Recombination-limited conditioning of a floating region

A floating region exchanges no carriers with its surroundings. Diffusion can rearrange its carriers but cannot change their number. This guide derives what that does to the linear system for the carrier density. Stop at each "Predict" and write down an answer before reading on.

1. Premises and conventions

Consider one carrier type in a region 0 < x < L with these properties:

• The electric field is prescribed and zero, so transport is by diffusion.
• The diffusion coefficient D > 0 is constant.
• The equilibrium density n₀ is uniform and constant in time.
• Net recombination is linear, (n − n₀)/τ, with constant lifetime τ > 0.
• No carriers cross x = 0 or x = L.

Let u = n − n₀ be the excess density and G a known generation rate. The particle flux, counted positive towards increasing x, is F = −D ∂u/∂x. Carrier balance reads

∂u/∂t = D ∂²u/∂x² − u/τ + G, with F = 0 at both ends.

Divide the region into N ≥ 2 equal cells of width h = L/N. Cell j, with j = 1, …, N, has its centre at (j − 1/2)h and carries one unknown uⱼ. The flux through the face between cells j and j + 1 is approximated by

F(j+1/2) = −D (uⱼ₊₁ − uⱼ)/h,

and the two outer faces carry zero flux. The balance of cell j is then

duⱼ/dt = −[F(j+1/2) − F(j−1/2)]/h − uⱼ/τ + Gⱼ.

For a transient step of length Δt, use backward Euler: replace duⱼ/dt by (uⱼ − uⱼ,old)/Δt and evaluate every other term at the new time.

Predict: which part of the matrix does the time step change?

The term uⱼ/Δt multiplies the unknown of the same cell, just as uⱼ/τ does. Both land on the diagonal. Collecting the unknowns on the left gives

A u = b, A = s I + (D/h²) K, s = 1/τ + 1/Δt, bⱼ = Gⱼ + uⱼ,old/Δt.

The stationary problem has the same form with s = 1/τ and b = G. Here I is the identity. The matrix K collects flux differences:

first row: (Ku)₁ = u₁ − u₂
inner rows: (Ku)ⱼ = −uⱼ₋₁ + 2uⱼ − uⱼ₊₁
last row: (Ku)ɴ = uɴ − uɴ₋₁

The end rows have 1 on the diagonal because an end cell has one open face. K is symmetric, and so is A.

Vector lengths |u| are Euclidean. The condition number κ is the product of the norms of A and A⁻¹ induced by this length. For a symmetric matrix with positive eigenvalues, κ is the largest eigenvalue divided by the smallest.

2. The smallest eigenvalue

Predict: which density profile produces no diffusion flux at all?

A uniform one. To show that this profile gives the smallest eigenvalue, form the quadratic form of K. The face between cells j and j + 1 puts uⱼ − uⱼ₊₁ into row j and uⱼ₊₁ − uⱼ into row j + 1. Multiplying these entries by uⱼ and uⱼ₊₁ and adding gives (uⱼ₊₁ − uⱼ)². Summing over the inner faces,

uᵀ K u = Σ (uⱼ₊₁ − uⱼ)², j = 1, …, N − 1.

This sum is never negative. It vanishes exactly when all neighbouring values agree, hence when u is constant. Therefore

uᵀ A u = s |u|² + (D/h²) Σ (uⱼ₊₁ − uⱼ)² ≥ s |u|²,

with equality exactly for constant u. The smallest eigenvalue of A is

λ_min = s,

and its eigenvectors are the constant vectors. In the stationary problem λ_min = 1/τ. Neither h, L nor D enters.

There is a direct physical reading. Add all N rows of A u = b. Every inner flux appears twice with opposite signs and cancels, leaving

s Σ uⱼ = Σ bⱼ.

For given b, the total carrier excess depends on the matrix only through s; diffusion does not enter. In the stationary problem the balance of generation and recombination fixes it, Σ uⱼ = τ Σ Gⱼ; in a transient step the old density also enters, through b.

3. The other eigenvalues

Predict: which cosines, starting from a crest at x = 0, have zero slope at both ends of the region?

Those with a whole number of half-waves between x = 0 and x = L. This suggests the trial vector

vⱼ = cos[θ(j − 1/2)].

Apply an inner row. With the identity cos(a + θ) + cos(a − θ) = 2 cos a cos θ and a = θ(j − 1/2),

−vⱼ₋₁ + 2vⱼ − vⱼ₊₁ = 2(1 − cos θ) vⱼ = 4 sin²(θ/2) vⱼ.

So each inner row is satisfied with eigenvalue 4 sin²(θ/2), for every θ.

The first row needs a check. Extend the trial formula to j = 0. Since cosine is even, v₀ = cos(−θ/2) = v₁. The inner-row expression at j = 1 is therefore −v₁ + 2v₁ − v₂ = v₁ − v₂, which is exactly the first row. It too is satisfied for every θ.

Predict: what selects the allowed values of θ?

The other wall. The last row agrees with the inner-row expression when vɴ₊₁ = vɴ. The difference is

vɴ₊₁ − vɴ = cos[θ(N + 1/2)] − cos[θ(N − 1/2)] = −2 sin(Nθ) sin(θ/2).

It vanishes for

θ = kπ/N, k = 0, 1, …, N − 1.

None of these vectors is zero, because v₁ = cos(kπ/(2N)) > 0. As k runs from 0 to N − 1, the angle kπ/(2N) increases within the interval from 0 to below π/2, where sin² is strictly increasing. The N eigenvalues are thus distinct. An N × N matrix has at most N distinct eigenvalues, so the list is complete.

Multiplying K by D/h² and adding s I leaves the eigenvectors unchanged and gives

λₖ = s + (4D/h²) sin²(kπ/(2N)), k = 0, 1, …, N − 1.

The case k = 0 reproduces λ_min = s.

4. The condition number

The largest eigenvalue belongs to k = N − 1. Since

sin[(N − 1)π/(2N)] = sin[π/2 − π/(2N)] = cos[π/(2N)],

it follows that

λ_max = s + (4D/h²) cos²(π/(2N)).

For s > 0, division by λ_min = s yields the result for every N ≥ 2:

κ = 1 + [4D/(s h²)] cos²(π/(2N)).

For the stationary problem this is

κ = 1 + (4Dτ/h²) cos²(π/(2N)).

The two ends of the spectrum have different origins. The numerator comes from a profile that changes sign from each cell to the next, which diffusion removes fastest. The denominator comes from the uniform profile, which diffusion cannot remove.

5. The fine-mesh limit

Define the simpler expression

κ* = 1 + 4D/(s h²).

Hold L, D and s fixed and refine the mesh, so that h → 0 and N = L/h → ∞.

Predict: does κ approach κ* in the sense that κ* − κ tends to zero?

Compute the difference. Using 1 − cos² = sin² and N = L/h,

κ* − κ = [4D/(s h²)] sin²(πh/(2L)).

For small h the sine may be replaced by its argument, because sin z / z → 1 as z → 0. Hence

κ* − κ → π²D/(s L²).

The difference tends to a positive constant. The approach holds in the ratio:

(κ* − κ)/κ* < sin²(π/(2N)) < [π/(2N)]² → 0.

The first inequality holds because 4D/(s h²) is smaller than κ*. The second holds because sin z < z for z > 0. Therefore κ/κ* → 1.

This settles the role of the region length. The smallest eigenvalue is independent of L. The leading fine-mesh form of κ is also independent of L. The full κ keeps a dependence on L through N = L/h, and its relative size is bounded by [π/(2N)]².

A length makes the leading form easier to read. Put ℓ = √(D/s), the diffusion length for the combined rate s. Then

κ* = 1 + 4(ℓ/h)².

Apart from the added 1, conditioning counts how many cells fit into one diffusion length, squares that count and multiplies by 4.

6. What happens without recombination

Predict: set 1/τ = 0. Is the matrix singular?

It depends on whether the problem is stationary.

In the stationary problem s = 0 and A = (D/h²)K. Every constant vector is mapped to zero, so A is singular. Adding the rows shows that a solution requires Σ Gⱼ = 0: a closed region without recombination cannot be stationary if carriers are generated in it on balance. When this condition holds, a solution exists, because the range of a symmetric matrix consists of all vectors perpendicular to its null space. Any constant may be added to it.

In a transient step s = 1/Δt > 0. The matrix is regular, with

κ = 1 + (4DΔt/h²) cos²(π/(2N)).

With recombination present, s = 1/τ + 1/Δt exceeds 1/Δt. So for every lifetime

κ < 1 + 4DΔt/h².

If the time step is chosen as Δt = c h²/D with a fixed number c, then κ < 1 + 4c on every mesh. If instead Δt stays fixed while h → 0, κ grows as 1/h².

7. What the condition number does to an error

Suppose a solver returns w instead of the solution u of A u = b, with b ≠ 0 and s > 0. Its residual is r = b − A w, and its error is e = u − w. Subtracting gives A e = r.

Predict: which residual produces the largest error for a given length |r|?

A uniform one, because A⁻¹ multiplies it by the largest factor, 1/λ_min. For any residual,

|e| ≤ |r|/λ_min and |b| = |A u| ≤ λ_max |u|.

Multiply these inequalities and divide by |u||b|:

|e|/|u| ≤ κ |r|/|b|.

Equality occurs when r is uniform and b is proportional to the eigenvector with k = N − 1, since both inequalities then become equalities. The bound cannot be lowered without restricting b or r.

The worst error is therefore a uniform offset of the density: the floating region holds the wrong number of carriers. A uniform residual r₀ in every cell produces the offset r₀/s. This equals τ r₀ in the stationary problem and r₀ τΔt/(τ + Δt) in a transient step.

8. Numerical illustration: a silicon-on-insulator transient

Take a model floating film of the silicon-on-insulator kind, treated along its length, with zero flux at both ends. The given geometry is L = 200 nm and N = 40 cells, so h = 5 nm. The assumed transport parameters are D = 10 cm²/s and τ = 10⁻⁶ s. The given time step is Δt = 10⁻¹² s. The results belong to this model.

Stationary solve. Here s = 1/τ = 1.00 × 10⁶ s⁻¹, and

κ = 1 + (4Dτ/h²) cos²(π/(2N)) = 1.598 × 10⁸.

Predict: by what factor does the time step reduce κ − 1?

At fixed D, h and N, κ − 1 is proportional to 1/s. The factor is

(1/τ + 1/Δt)/(1/τ) = 1 + τ/Δt = 1.00 × 10⁶.

Transient solve. Now s = 1.00 × 10¹² s⁻¹, the diffusion length is ℓ = 31.6 nm, and

κ = 160.75.

The leading form gives κ* = 161.00. Doubling the film length at the same h, which doubles N, gives κ = 160.94. The length enters through the cosine factor alone.

With recombination, κ stays near 1 for the shortest time steps, then grows in proportion to Δt, and levels off at the stationary value once Δt is well above τ; without recombination it keeps growing. The curves show κ against Δt for the film with L = 200 nm, N = 40 and D = 10 cm²/s held fixed, and τ = 10⁻⁶ s where recombination is present.

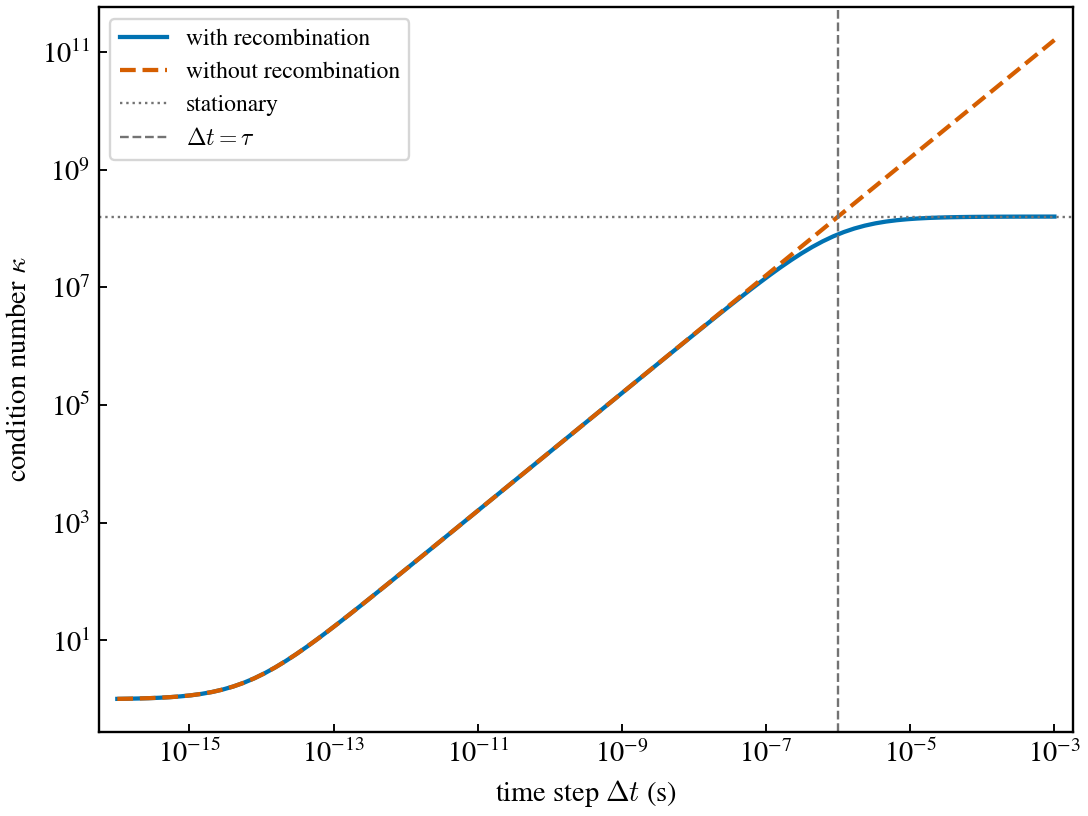

Finally, let both solves stop at a given relative residual |r|/|b| = 10⁻⁸. The largest possible relative error |e|/|u| is

stationary: 1.60
transient: 1.61 × 10⁻⁶

In the stationary solve, a residual that passes this test can accompany an error larger than the solution itself. In the transient solve, the added rate 1/Δt lowers the largest possible relative error to 1.61 × 10⁻⁶.